Student: This attempt is wrong, and I want to find the line where it fails. The problem is a gate stack of 4 nm of Al₂O₃ on 1 nm of SiO₂, with V = 3 V across the two. I need the equivalent oxide thickness, EOT, and the field in each layer.

Lecturer: State the premises first, so that we can hold each line against them.

Student: The coordinate x runs from the metal gate to the substrate. Layer 1 is the Al₂O₃, next to the gate, and layer 2 is the SiO₂. Layer i has thickness tᵢ and relative permittivity kᵢ. Both are model dielectrics, with assumed values k₁ = 9 and k₂ = 3.9, so all our numbers belong to this model. The layers are flat, laterally infinite, homogeneous, isotropic and linear, and the fields are static. The x components of field and displacement are Eᵢ and Dᵢ = ε₀kᵢEᵢ, where ε₀ is the vacuum permittivity. There is no free charge inside the layers or between them, and there is no dipole sheet, so the potential is continuous.

Lecturer: And V is the potential at the gate face of the stack minus the potential at its substrate face, taken positive. It is the drop across the insulators, and any band bending in the substrate lies outside it. How do you define EOT?

Student: Let Q be the free charge per area on the gate and C = Q/V the capacitance per area. EOT is the thickness of a single layer of reference permittivity k_ref that has the same C:

C = ε₀k_ref/EOT.   (1)

Our convention is k_ref = 3.9, equal to the value assumed for the SiO₂ layer.

Lecturer: Now give the wrong attempt, and put a prime on whatever comes out of it.

Student: I replaced each layer by a thickness of reference oxide. I reasoned that a higher permittivity makes a layer count for more oxide, and wrote

d′ᵢ = tᵢ kᵢ/k_ref.   (W1, wrong)

That turns the Al₂O₃ into 9.23 nm and leaves the SiO₂ at 1 nm. I added the two:

EOT′ = d′₁ + d′₂ = 10.2 nm.   (W2, wrong)

Equation (1) then gave

C′ = ε₀k_ref/EOT′ = 0.338 µF/cm².   (W3, wrong)

Finally I set the displacement in both layers equal to the gate charge C′V and divided by ε₀kⱼ:

E′ⱼ = k_ref V/(kⱼ EOT′).   (W4, wrong)

My wrong answers are E′₁ = 1.27 MV/cm in the Al₂O₃ and E′₂ = 2.93 MV/cm in the SiO₂.

Lecturer: The symptom appears when you integrate your field across the stack. What voltage do you recover?

Student: The drops are E′₁t₁ = 0.508 V and E′₂t₂ = 0.293 V. Together they make 0.802 V, and I applied 3 V.

Lecturer: So the answer contradicts its own boundary condition. You can see that from the fields alone. Since E₁t₁ + E₂t₂ must equal V, the thickness-weighted mean of the fields is V/(t₁ + t₂) = 6 MV/cm. At least one field must reach that mean, and both of yours lie below it.

Student: Couldn't the missing 2.20 V fall in the substrate, or at the interface?

Lecturer: We defined V between the two faces of the insulator stack, which excludes the substrate. A potential step at the interface would need a dipole sheet, which we excluded too. The two layers have to carry the whole of V.

Student: But I checked the calculation. The units are right. If I set both permittivities to k_ref, EOT′ becomes the physical thickness, as it should. And the higher field came out in the layer of lower permittivity.

Lecturer: None of those checks can detect an inverted ratio. The ratio kᵢ/k_ref has no units, so its inverse passes the same test of dimensions. At kᵢ = k_ref the ratio and its inverse both equal 1. And in E′₂/E′₁ = k₁/k₂ the thickness EOT′ has cancelled, so that quotient says nothing about it.

Student: Then I blame (W4). Suppose I turn the ratio over there and write E″ⱼ = kⱼV/(k_ref EOT′). The drops are now Vd′ⱼ/EOT′, and by (W2) they add up to V.

Lecturer: They do, but now you violate Gauss's law. A thin pillbox around the interface gives the free sheet charge there as σ = D₂ − D₁. Your new fields require

σ″ = ε₀V(k₂² − k₁²)/(k_ref EOT′).

In units of the elementary charge e, that is σ″/e = −2.73 × 10¹³ per cm², on an interface that we took to be free of charge. With EOT′ as the thickness, your first pair of fields satisfies Gauss's law and misses the voltage, while your second pair meets the voltage and breaks Gauss's law. We have to look before (W4).

Student: At (W1), then.

Lecturer: That is the faulty line. Equivalence means equal capacitance per area. A layer of thickness tᵢ has ε₀kᵢ/tᵢ, and its substitute of thickness dᵢ has ε₀k_ref/dᵢ. Set them equal and solve for dᵢ.

Student: From kᵢ/tᵢ = k_ref/dᵢ I get

dᵢ = tᵢ k_ref/kᵢ.   (2)

So I inverted the permittivity ratio. The Al₂O₃ is worth d₁ = 1.73 nm of reference oxide. Yet I still think a higher permittivity ought to count for more.

Lecturer: It counts for more capacitance, and more capacitance means a thinner substitute. Your ratio belongs to the reverse conversion, tᵢ = dᵢkᵢ/k_ref. The 9.23 nm you found is the thickness of the model Al₂O₃ that would match 4 nm of reference oxide. You treated a physical thickness as if it were already an equivalent one.

Student: I also added the thicknesses and used one displacement for both layers without proof. I want those steps derived before I trust them.

Lecturer: Take any number of layers under the same premises. Gauss's law without free charge reads dD/dx = 0 inside a layer, and the pillbox gives equal D on the two sides of each internal interface. So D has one value through the stack. The field inside the metal gate is zero, and a pillbox on the gate surface gives D = Q. Therefore

Eⱼ = Q/(ε₀kⱼ).   (3)

The potential is continuous, so V is the integral of the field across the stack:

V = Σ Eᵢtᵢ = (Q/ε₀) Σ(tᵢ/kᵢ).   (4)

The sums run over all layers. Now form Q/V.

Student: It is C = ε₀/Σ(tᵢ/kᵢ). Comparing that with (1),

EOT = k_ref Σ(tᵢ/kᵢ) = Σ dᵢ.   (5)

So the equivalent thicknesses do add. Eliminating Q between (3) and (4) gives

Eⱼ = V/(kⱼ Σ(tᵢ/kᵢ)) = k_ref V/(kⱼ EOT).   (6)

That has the form of (W4). The operations in (W2), (W3) and (W4) were sound, and all three inherited the error from (W1).

Lecturer: Yes. In (6) the product kⱼEⱼ is the same for all layers, so the layer of lowest permittivity carries the highest field. The sum does not change when you reorder the layers, so neither EOT nor the field in a given layer depends on the order. Put in your numbers.

Student: The sum is Σ(tᵢ/kᵢ) = 0.701 nm, which gives EOT = 2.73 nm and C = 1.26 µF/cm². The fields are E₁ = 4.76 MV/cm in the Al₂O₃ and E₂ = 11.0 MV/cm in the SiO₂, one on each side of the mean. The drops are 1.90 V and 1.10 V, and they add up to 3 V. But the Al₂O₃ takes the larger voltage. Doesn't that conflict with its having the lower field?

Lecturer: The voltage is field times thickness. By (2) and (6), the share of V that falls across layer j is

wⱼ = Eⱼtⱼ/V = dⱼ/EOT.   (7)

The SiO₂ has 2.31 times the field, but the Al₂O₃ has 4 times the thickness, so the Al₂O₃ takes 63.4 percent of the voltage.

Student: One more objection. The field jumps at the interface, and a jump in field needs charge. You rejected my second pair of fields for needing charge.

Lecturer: Yours needed free charge. This jump comes from bound charge, which the permittivities already include. The polarization is Pᵢ = D − ε₀Eᵢ, and the bound sheet charge at the interface is

σ_b = P₁ − P₂ = ε₀(E₂ − E₁).

Here σ_b/e = 3.44 × 10¹² per cm². It is positive, so it adds to the field on the substrate side and subtracts from it on the gate side, while D stays continuous.

Student: Which check would have caught the slip before I computed any field?

Lecturer: Compare with the physical thickness. If every kᵢ is at least k_ref, then (2) makes every dᵢ at most tᵢ, and EOT cannot exceed Σtᵢ. Your 10.2 nm exceeds the 5 nm of the stack. Or let k₁ grow without bound. By (6) the field in layer 1 goes to zero and E₂ goes to V/t₂, so the capacitance tends to that of layer 2 alone. Your EOT′ diverges in that limit, and your C′ goes to zero.

Compare your EOT′ with the mended EOT in the plot, where k₁ varies while t₁ = 4 nm, t₂ = 1 nm and k₂ = k_ref = 3.9 stay fixed. The curves cross at the physical thickness when k₁ = k_ref, the one value at which your test could not fail. Beyond that point the mended EOT falls toward the 1 nm of layer 2 alone, while yours rises without bound.

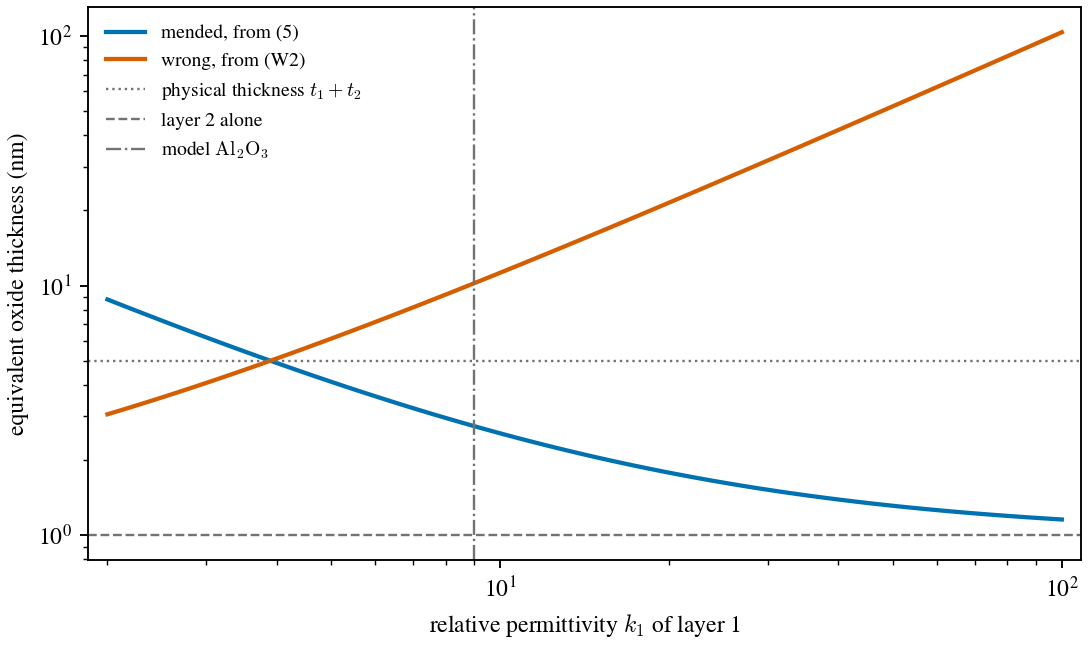

Student: How large is the error in general?

Lecturer: Write rᵢ = kᵢ/k_ref. The right term is dᵢ = tᵢ/rᵢ and yours is d′ᵢ = tᵢrᵢ = rᵢ²dᵢ, so each term is off by the square of its ratio. Summing and using (7),

EOT′ − EOT = Σ tᵢ(rᵢ − 1/rᵢ),   (8)

f = EOT′/EOT = Σ wᵢrᵢ².   (9)

The capacitance and the fields are inversely proportional to the equivalent thickness, so yours are the right ones divided by f. The voltage you recovered was V/f for the same reason.

Student: Here r₂ = 1, so the SiO₂ term was right. For the Al₂O₃, r₁ = 2.31, and its term was too large by the factor r₁² = 5.33. My EOT was too large by 7.50 nm, or by the factor f = 3.74. My capacitance and both my fields were 73.3 percent too low. Side by side:

EOT: wrong 10.2 nm, mended 2.73 nm
Capacitance per area: wrong 0.338 µF/cm², mended 1.26 µF/cm²
Field in Al₂O₃: wrong 1.27 MV/cm, mended 4.76 MV/cm
Field in SiO₂: wrong 2.93 MV/cm, mended 11.0 MV/cm
Sum of the drops: wrong 0.802 V, mended 3 V

At least I understated the capacitance. Isn't that the cautious direction?

Lecturer: You understated the fields by the same factor. Suppose the field in the SiO₂ layer must stay below an assumed limit E_lim = 8 MV/cm. By (6), that limit is reached at the stack voltage

V_lim = E_lim k₂ EOT/k_ref.   (10)

Evaluate it with both thicknesses.

Student: With EOT′ I get 8.18 V, and I would conclude that 3 V is within the limit. With the mended EOT the limit is reached at 2.19 V. At 3 V the model's SiO₂ layer carries 11.0 MV/cm, which is 37.2 percent above the limit.